# Flattening a dopant profile by evaporation

**Student:** Phosphorus evaporates from a silicon melt at reduced furnace pressure. That removes dopant, so the crystal should become leaner as it grows. How can evaporation make it uniform?

**Lecturer:** Concentration is amount divided by volume, and freezing shrinks the volume too. Take a mixed melt of initial concentration $C_0$, cut into three equal portions of volume $u$. The premises are:

- The crystal, of cross-section $A_c$, lengthens at a constant rate $v$ and takes up dopant at $kC$, where $C$ is the melt concentration and $k$ is constant.
- Dopant leaves the free melt area $A_f$ at flux $EC$, with $E$ and $A_f$ constant and no return from the gas.
- Solid and melt have equal densities, silicon does not evaporate, and dopant does not move within the solid.

Freeze one portion per step, and count both losses at the concentration that starts the step.

**Student:** How much does the vapour take in one step?

**Lecturer:** A step lasts $u/(vA_c)$, so the vapour takes

$$E\,C A_f\,\frac{u}{vA_c}=q\,Cu,\qquad q=\frac{E A_f}{vA_c}.$$

The crystal takes $kCu$. With $p=k+q$, the first step leaves $(3-p)C_0u$ of dopant in a volume $2u$, and the second leaves one portion of melt:

$$C_1=\frac{3-p}{2}\,C_0,\qquad C_2=(2-p)\,C_1\qquad(p\le 2).$$

The two crystal slices contain $kC_0$ and $kC_1$. They are equal when $p=1$, that is, when $q=1-k$. Then $C_2=C_0$ as well.

**Student:** That looks like an accident of choosing three portions.

**Lecturer:** Start a step with $M$ portions of melt instead. The concentration is multiplied by

$$\frac{M-p}{M-1}=1+\frac{1-p}{M-1}.$$

At $p=1$ this is 1 for every $M>1$. Removing a volume $u$ leaves the concentration unchanged if an amount $Cu$ goes with it. The crystal takes $kCu$, and the vapour must take the other $(1-k)Cu$.

**Student:** A real melt freezes continuously. What replaces your steps?

**Lecturer:** Let $g$ be the frozen fraction of the initial volume $V_0$, and $S$ the dopant amount in the melt. Then $C=S/[V_0(1-g)]$ and $dt=V_0\,dg/(vA_c)$. The balance is

$$\frac{dS}{dg}=-(k+q)\frac{S}{1-g}
\quad\Rightarrow\quad S=C_0V_0(1-g)^{k+q}.$$

Dividing by the melt volume and multiplying by $k$ gives the crystal concentration

$$C_s=kC_0(1-g)^{k-1+q},\qquad 0\le g<1.$$

The exponent vanishes at $q=1-k$, the same condition as in the three-portion model.

**Student:** But away from that condition, your slices don't follow this power law.

**Lecturer:** Compare them. The second slice starts at $g=1/3$, so set $x=1-p$:

$$\text{three portions: }\frac{C_1}{C_0}=1+\frac{x}{2},\qquad
\text{continuous: }\frac{C}{C_0}=\left(\frac32\right)^{x}.$$

The second expression is convex in $x$, and the first is its chord through $x=0$ and $x=1$. The three-portion value is therefore too high for $0<x<1$ and too low for $x<0$. At $x=0$ they agree.

**Student:** Put numbers on it.

**Lecturer:** Use a model of phosphorus-doped silicon with assumed $k=0.4$ and assumed $E=1$ µm/s. The crystal diameter is 20 cm, and the cylindrical crucible's inner diameter is 60 cm. The free area is the ring between them, so $A_f/A_c=8$.

| Case | $v$ (µm/s) | $q$ | $C_1/C_0$, three portions | $C/C_0$ at $g=1/3$, continuous |
|---|---|---|---|---|
| No evaporation | 20 | 0 | 1.30 | 1.28 |
| Evaporation | 20 | 0.400 | 1.10 | 1.08 |
| Flat condition | 13.3 | 0.600 | 1 | 1 |
| Slower growth | 10 | 0.800 | 0.900 | 0.922 |

For $C_0=10^{15}$ cm⁻³, the second row gives a first slice of 4.00 × 10¹⁴ cm⁻³ and a second of 4.40 × 10¹⁴ cm⁻³. The continuous crystal has 4.34 × 10¹⁴ cm⁻³ at $g=1/3$.

**Student:** So slower growth can overshoot?

**Lecturer:** Yes. At fixed $E$ and areas, $q$ varies as $1/v$. The flat profile requires

$$v=\frac{E A_f}{(1-k)A_c}.$$

Faster growth makes $C_s$ rise along the crystal, and slower growth makes it fall.

The dopant profile climbs most steeply without evaporation, climbs more gently at $v=20$ µm/s, is level at 13.3 µm/s and falls at 10 µm/s. The curves show $C_s/C_0$ from the continuous law against the frozen fraction $g$, with $k=0.4$ throughout and, for the three with evaporation, $E=1$ µm/s and $A_f/A_c=8$.

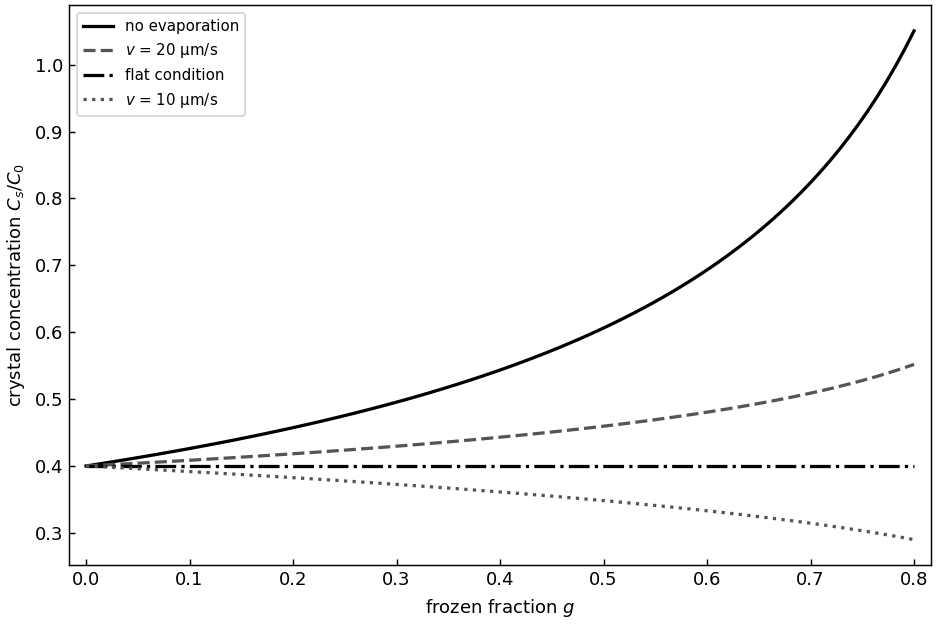

**Student:** Do more portions actually bring your model to the power law?

**Lecturer:** Start with $N$ portions and freeze $n=gN$ of them, at fixed $g<1$. The logarithms of the step factors add to

$$\sum_{m=N-n}^{N-1}\ln\!\left(1+\frac{1-p}{m}\right)
\longrightarrow(1-p)\ln\frac1{1-g}\qquad(N\to\infty),$$

because the sum of $1/m$ tends to $-\ln(1-g)$ and the remaining terms sum to order $1/N$. This is the power law. For the second row at $g=2/3$, three portions give $C/C_0=1.3200$, 3000 portions give 1.2458, and the continuous law gives 1.2457.

**Student:** And what does the flat profile cost?

**Lecturer:** Dopant. At the flat condition, the vapour has taken a fraction $(1-k)g$ of the initial amount. At $g=2/3$ that is 0.400 in this model; the crystal holds 0.267, and the melt keeps the remaining third at concentration $C_0$.